# Temperature dependence of $V_{BE}$ at prescribed collector current

**Student:** I have $V_{BE}=(kT/q)\ln(I_C/I_S)$ for an npn transistor. The prefactor grows with temperature. Why should the voltage fall when I hold the current constant?

**Lecturer:** Because $I_S$ depends on temperature too, and its logarithm enters with a minus sign. Let us fix the conventions and state the claim. The elementary charge $q$ is positive, $T$ is the absolute temperature, $I_C$ is positive into the collector, and $V_{BE}$ is the voltage across the emitter junction, without resistive drops. There are three temperature laws:

- The band gap of the base is linear, $E_g(T)=qV_{G0}-aT$.
- The electron mobility in the base follows $\mu\propto T^{-n}$.
- The bias circuit imposes $I_C\propto T^{m}$, so $m=0$ means constant current.

With $V_{BE0}=V_{BE}(T_0)$ and $\eta=4-n$, the claim is

$$V_{BE}(T)=V_{G0}\left(1-\frac{T}{T_0}\right)+V_{BE0}\frac{T}{T_0}-(\eta-m)\frac{kT}{q}\ln\frac{T}{T_0},$$

$$\frac{dV_{BE}}{dT}=\frac{V_{BE}-V_{G0}-(\eta-m)kT/q}{T}.$$

**Student:** Is $V_{G0}$ the gap at zero kelvin, divided by $q$?

**Lecturer:** It is the intercept of the straight line at $T=0$. We use that line between $T_0$ and $T$, so the derivation makes no statement about the gap near zero kelvin.

I will derive the claim twice. The first route counts states, builds $I_S$ and compares two temperatures. The second uses the thermodynamics of an electron–hole pair and gives the slope first.

## Route 1: count the carriers and build $I_S$

**Student:** Then start with the current. I don't want $I_S$ handed to me.

**Lecturer:** Take a neutral base of area $A$ and width $W$, with uniform acceptor density $N$, fully ionised. At low injection the hole density is $p=N$. The hole current is taken as zero, and since $p$ is uniform, the field is zero as well. Electrons therefore cross by diffusion.

Let $c(x)$ be their density, with $x=0$ at the emitter side. Without recombination in the base the electron current is the same at every $x$, so $c$ is linear. The reverse-biased collector junction sets $c(W)=0$. Hence

$$I_C=\frac{qAD\,c(0)}{W}.$$

**Student:** Where does the voltage come in?

**Lecturer:** Through $c(0)$. Let $F_n$ and $F_p$ be the quasi-Fermi levels of electrons and holes. We take them as flat across the emitter depletion layer, so at its base edge $F_n-F_p=qV_{BE}$.

Now count the electrons. In a parabolic band with density-of-states mass $m_e$, and with Boltzmann occupation,

$$c=\frac{2}{h^3}\int_0^\infty 4\pi P^2\,e^{-P^2/(2m_ekT)}\,dP\;e^{(F_n-E_C)/kT}
=N_C\,e^{(F_n-E_C)/kT},$$

$$N_C=2\left(\frac{2\pi m_ekT}{h^2}\right)^{3/2}.$$

Here $P$ is the momentum. The mass $m_e$ absorbs the number of valleys and their anisotropy. Holes give $p=N_V\,e^{(E_V-F_p)/kT}$, where $N_V$ has the same form with mass $m_h$.

**Student:** Both expressions contain band edges that move with the electrostatic potential. Doesn't that spoil the result?

**Lecturer:** Multiply them at the same point. The potential shifts $E_C$ and $E_V$ equally, so the product contains their difference, the gap:

$$c(0)\,N=N_CN_V\,e^{(qV_{BE}-E_g)/kT}.$$

Insert $c(0)$ into the current:

$$I_C=I_S\,e^{qV_{BE}/kT},\qquad
I_S=\frac{qAD}{WN}\,N_CN_V\,e^{-E_g/kT}.$$

**Student:** Now count the powers of temperature for me, one factor at a time.

**Lecturer:** The masses are independent of $T$, so $N_CN_V\propto T^3$. The Einstein relation $D=\mu kT/q$ gives $D\propto T^{1-n}$. We keep $A$, $W$ and $N$ fixed. The total power is $3+1-n=4-n=\eta$.

**Student:** And the linear part of the gap? You have $E_g$ in the exponent, but the claim has $V_{G0}$.

**Lecturer:** Split the exponential:

$$e^{-E_g/kT}=e^{-qV_{G0}/kT}\,e^{a/k}.$$

The second factor does not depend on temperature. It joins the constant prefactor $C$, which leaves

$$I_S=C\,T^{\eta}e^{-qV_{G0}/kT}.$$

**Student:** I don't know $C$. It contains the area, the doping and the masses.

**Lecturer:** One reading removes it. Divide the current at $T$ by the current at $T_0$:

$$\left(\frac{T}{T_0}\right)^m=\left(\frac{T}{T_0}\right)^{\eta}
\exp\left[\frac{q(V_{BE}-V_{G0})}{kT}-\frac{q(V_{BE0}-V_{G0})}{kT_0}\right].$$

Take the logarithm and multiply by $kT/q$:

$$V_{BE}-V_{G0}=\frac{T}{T_0}(V_{BE0}-V_{G0})-(\eta-m)\frac{kT}{q}\ln\frac{T}{T_0}.$$

Move $V_{G0}$ to the right and collect its two terms. That is the first formula of the claim.

**Student:** For the slope, may I treat $V_{BE0}$ as a constant?

**Lecturer:** Yes. It is the reading at the fixed temperature $T_0$. Differentiate along the imposed current law:

$$\frac{dV_{BE}}{dT}=\frac{V_{BE0}-V_{G0}}{T_0}-(\eta-m)\frac{k}{q}\left(\ln\frac{T}{T_0}+1\right).$$

The formula for $V_{BE}$, after subtracting $V_{G0}$ and dividing by $T$, says

$$\frac{V_{BE}-V_{G0}}{T}=\frac{V_{BE0}-V_{G0}}{T_0}-(\eta-m)\frac{k}{q}\ln\frac{T}{T_0}.$$

Replace the matching terms in the derivative. What remains is the second formula of the claim, with $T_0$ eliminated.

**Student:** Why is there an extra $-(\eta-m)k/q$ if the logarithm vanishes at $T_0$?

**Lecturer:** The function $T\ln(T/T_0)$ is zero at $T_0$, but its derivative there is one. The power law leaves the voltage at the reference point unchanged and still tilts the curve.

## Route 2: the free energy of an electron–hole pair

**Student:** You could rearrange the same $I_S$ and call it a second derivation. I wouldn't accept that.

**Lecturer:** Then we use no $I_S$, no $N_C$ and no exponential current law. We ask how much free energy it takes to add one electron and one hole at the base edge of the emitter junction. This is the pair potential

$$\zeta=F_n-F_p=qV_{BE}.$$

The voltage is thus a free energy per pair, divided by $q$, and thermodynamics tells us how it changes with temperature.

**Student:** At fixed current, or at fixed carrier density?

**Lecturer:** First at fixed densities, then we correct for the change in density that the current law requires. Consider $N_e$ electrons and $N_h$ holes in a fixed small volume. Their free energy is

$$F=N_eE_C(T)-N_hE_V(T)+F_{\rm kin},$$

where $F_{\rm kin}$ belongs to the motion of the two ideal gases. The pair potential is $\zeta=\partial F/\partial N_e+\partial F/\partial N_h$.

The Gibbs–Helmholtz relation connects $F$ with the energy $U=F-T\,\partial F/\partial T$ at fixed volume and particle numbers:

$$\frac{\partial}{\partial T}\left(\frac{F}{T}\right)=-\frac{U}{T^2}.$$

Differentiate this with respect to $N_e$ and to $N_h$, and add:

$$\left.\frac{\partial}{\partial T}\left(\frac{\zeta}{T}\right)\right|_{c,p}=-\frac{u}{T^2}.$$

Here $u$ is the energy added per pair.

**Student:** Then $u$ is the gap $E_g(T)$ plus kinetic energy.

**Lecturer:** Check the first part. The gap appears in $F$, so it is a free energy. Its contribution to $U$ is

$$E_g-T\frac{dE_g}{dT}=qV_{G0}-aT+aT=qV_{G0}.$$

The slope $a$ is an entropy per pair, and $aT$ is the heat that accompanies it. This is why the intercept appears here.

For the kinetic part, the energy is quadratic in three momentum components. Classical equipartition gives $kT/2$ for each, hence $3kT/2$ per carrier and $3kT$ per pair. Therefore

$$u=qV_{G0}+3kT.$$

**Student:** So the three powers of $T$ from the two densities of states have become an energy of $3kT$?

**Lecturer:** Yes, and we needed no count of states for it. Next comes the density correction. At constant temperature the Gibbs–Duhem relation for the electron gas reads $d\mu_e=dP_e/c$, where $\mu_e$ is its chemical potential and $P_e$ its pressure. With the ideal-gas law $P_e=ckT$,

$$d\mu_e=kT\,\frac{dc}{c}.$$

The hole density stays at the doping density, so holes add no such term. Along the bias path,

$$\frac{d}{dT}\left(\frac{\zeta}{T}\right)=-\frac{qV_{G0}+3kT}{T^2}+k\,\frac{d\ln c(0)}{dT}.$$

**Student:** You still need the current to find $c(0)$. Will you borrow the linear profile from the first route?

**Lecturer:** No, let the doping vary with position, $N(x)$. The zero hole current now requires a field

$$\mathcal E=\frac{kT}{q}\frac{d\ln N}{dx}.$$

Add drift and diffusion of the electrons, and use the Einstein relation:

$$J_n=qD\left(\frac{dc}{dx}+c\,\frac{d\ln N}{dx}\right)=\frac{qD}{N}\frac{d(cN)}{dx}.$$

Without recombination $J_n$ is uniform. Multiply by $N/D$ and integrate from $x=0$ to $W$, with $c(W)=0$:

$$J_n\int_0^W\frac{N}{D}\,dx=-q\,c(0)N(0).$$

The electron current density is negative along $x$, because electrons travel towards the collector. The collector current is its magnitude times the area:

$$I_C=\frac{qA\,c(0)N(0)}{\int_0^W(N/D)\,dx}.$$

**Student:** $D$ depends on doping, and the doping depends on $x$. Can you still pull out a power of temperature?

**Lecturer:** Yes, if the exponent $n$ is the same throughout the base. Then $D(x,T)=d(x)\,T^{1-n}$, and the integral scales as $T^{n-1}$. It follows that $I_C\propto c(0)\,T^{1-n}$. The imposed law $I_C\propto T^m$ demands

$$c(0)\propto T^{m+n-1},\qquad \frac{d\ln c(0)}{dT}=\frac{m+n-1}{T}.$$

Insert this and $\zeta=qV_{BE}$, then divide by $q$:

$$\frac{d}{dT}\left(\frac{V_{BE}}{T}\right)=-\frac{V_{G0}}{T^2}-\frac{(4-n-m)k}{qT}.$$

**Student:** The four is now three from kinetic energy and one from the Einstein relation.

**Lecturer:** Exactly that sum, and $4-n$ is $\eta$. Expand the left side as $(dV_{BE}/dT)/T-V_{BE}/T^2$ and multiply by $T$:

$$\frac{dV_{BE}}{dT}=\frac{V_{BE}-V_{G0}-(\eta-m)kT/q}{T}.$$

The slope came first this time. To recover the voltage, integrate the preceding equation from $T_0$ to $T$:

$$\frac{V_{BE}}{T}-\frac{V_{BE0}}{T_0}=V_{G0}\left(\frac1T-\frac1{T_0}\right)-(\eta-m)\frac kq\ln\frac{T}{T_0}.$$

Multiplication by $T$ gives the voltage formula of the claim.

**Student:** Suppose the gap is curved. Does the slope formula collapse?

**Lecturer:** At a given temperature it keeps its form. The energy per pair contains $E_g-T\,dE_g/dT$, which is the intercept of the tangent to $E_g$ at that temperature. Use that intercept, divided by $q$, in place of $V_{G0}$. The integrated formula needs a constant intercept, and therefore a linear gap from $T_0$ to $T$.

## A silicon npn transistor at constant current

**Student:** Put numbers in. My reading is 0.65 V at 300 K, and the current is constant.

**Lecturer:** Then $m=0$. For silicon the compiled gap at 300 K is 1.12 eV (Wing, 2021). We also need two model parameters: an assumed gap slope $a$ of 0.3 meV/K and an assumed mobility exponent $n$ of 1.5. The line through the compiled gap then has the intercept

$$V_{G0}=\frac{E_g(T_0)+aT_0}{q},$$

which is 1.21 V. The exponent $\eta$ is 2.5, and $kT_0/q$ is 25.9 mV. The slope of the model transistor at 300 K is −2.08 mV/K.

**Student:** I can see that it is negative. Which term wins against the growing prefactor?

**Lecturer:** Separate the contributions of the second route:

| Contribution at $T_0$ | Expression | Value (mV/K) |
|---|---|---|
| Voltage over temperature | $V_{BE0}/T_0$ | 2.17 |
| Gap intercept | $-V_{G0}/T_0$ | −4.03 |
| Kinetic energy of the pair | $-3k/q$ | −0.259 |
| Transport across the base | $(n-1)k/q$ | 0.0431 |
| Sum | $dV_{BE}/dT$ | −2.08 |

The first line is your growing prefactor. The gap intercept outweighs it, because $V_{G0}$ exceeds $V_{BE0}$.

**Student:** Why is the transport term positive here?

**Lecturer:** With $n>1$ the diffusion coefficient falls on heating. The same current then needs a larger $c(0)$, and a larger density means a larger pair potential.

**Student:** What if I put the gap at 300 K into the formula instead of the intercept?

**Lecturer:** You would get −1.78 mV/K. Substitute the expression for $V_{G0}$ into the slope at $T_0$:

$$\left.\frac{dV_{BE}}{dT}\right|_{T_0}=\frac{V_{BE0}-E_g(T_0)/q}{T_0}-\frac aq-(\eta-m)\frac kq.$$

Your shortcut loses the term $-a/q$, the entropy of the gap.

**Student:** Can I extend the slope in a straight line to 350 K?

**Lecturer:** Compare the line with the full formula. The tangent gives 0.5459 V, and the formula gives 0.5450 V, lower by 0.85 mV. The sign follows from the second derivative,

$$\frac{d^2V_{BE}}{dT^2}=-\frac{(\eta-m)k}{qT},$$

which is negative for $\eta>m$. The curve therefore bends below its tangent.

**Student:** And if the bias current is proportional to absolute temperature?

**Lecturer:** Then $m=1$, and the slope at the same reading becomes −2.00 mV/K. Compared with constant current it is raised by $k/q$.

Both curves bend away below zero on either side of 300 K, and the one for constant current drops further. They show the full formula for $V_{BE}$ minus its own tangent at 300 K, for $m=0$ and $m=1$, with the reading of 0.65 V, the gap line and $\eta=$ 2.5 held fixed.

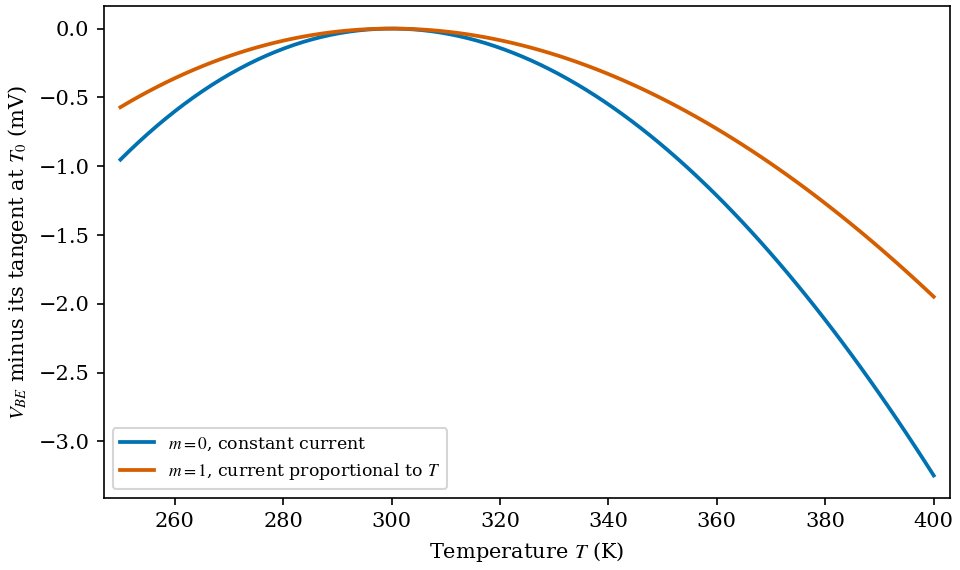

## What each route assumes

**Student:** You claimed independence, but both routes use diffusion. Which premises do they share?

**Lecturer:** These enter both:

- The quasi-Fermi levels are flat across the emitter depletion layer, and $V_{BE}$ excludes resistive drops.
- Injection is low and the acceptors are fully ionised, so the hole density equals the doping density at each temperature.
- The hole current in the base is zero for the transport calculation, recombination there is absent, and $c(W)=0$.
- The area, the width of the neutral base and the doping do not change with temperature.
- The carriers are nondegenerate, their bands are parabolic, and their masses do not depend on temperature.
- The Einstein relation holds, $\mu\propto T^{-n}$, and $I_C\propto T^m$.
- The gap is linear between $T_0$ and $T$ for the integrated formula.

**Student:** What belongs to the first route alone?

**Lecturer:** As written, it takes a uniformly doped base, which gives zero field and a linear electron profile. It counts states in momentum space and fills them with Boltzmann factors. That count yields $N_CN_V\propto T^3$, and the two-temperature ratio removes the unknown prefactor.

**Student:** And the second?

**Lecturer:** It allows graded doping, provided that the mobility exponent is the same at every position in the base. In place of the state count it takes the Gibbs–Helmholtz relation at fixed volume, classical equipartition, the ideal-gas law and the Gibbs–Duhem relation. It treats $E_g(T)$ as a free energy per pair.

**Student:** So where do the routes test each other?

**Lecturer:** In the number three inside $\eta=3+(1-n)$ and in the appearance of $V_{G0}$. The first route finds the three as a power in the density of states, and the second as kinetic energy in units of $kT$. The first removes $a$ as a constant factor $e^{a/k}$, and the second turns it into entropy. The term $1-n$ comes from the shared transport premises, so the agreement of the routes does not test the mobility law.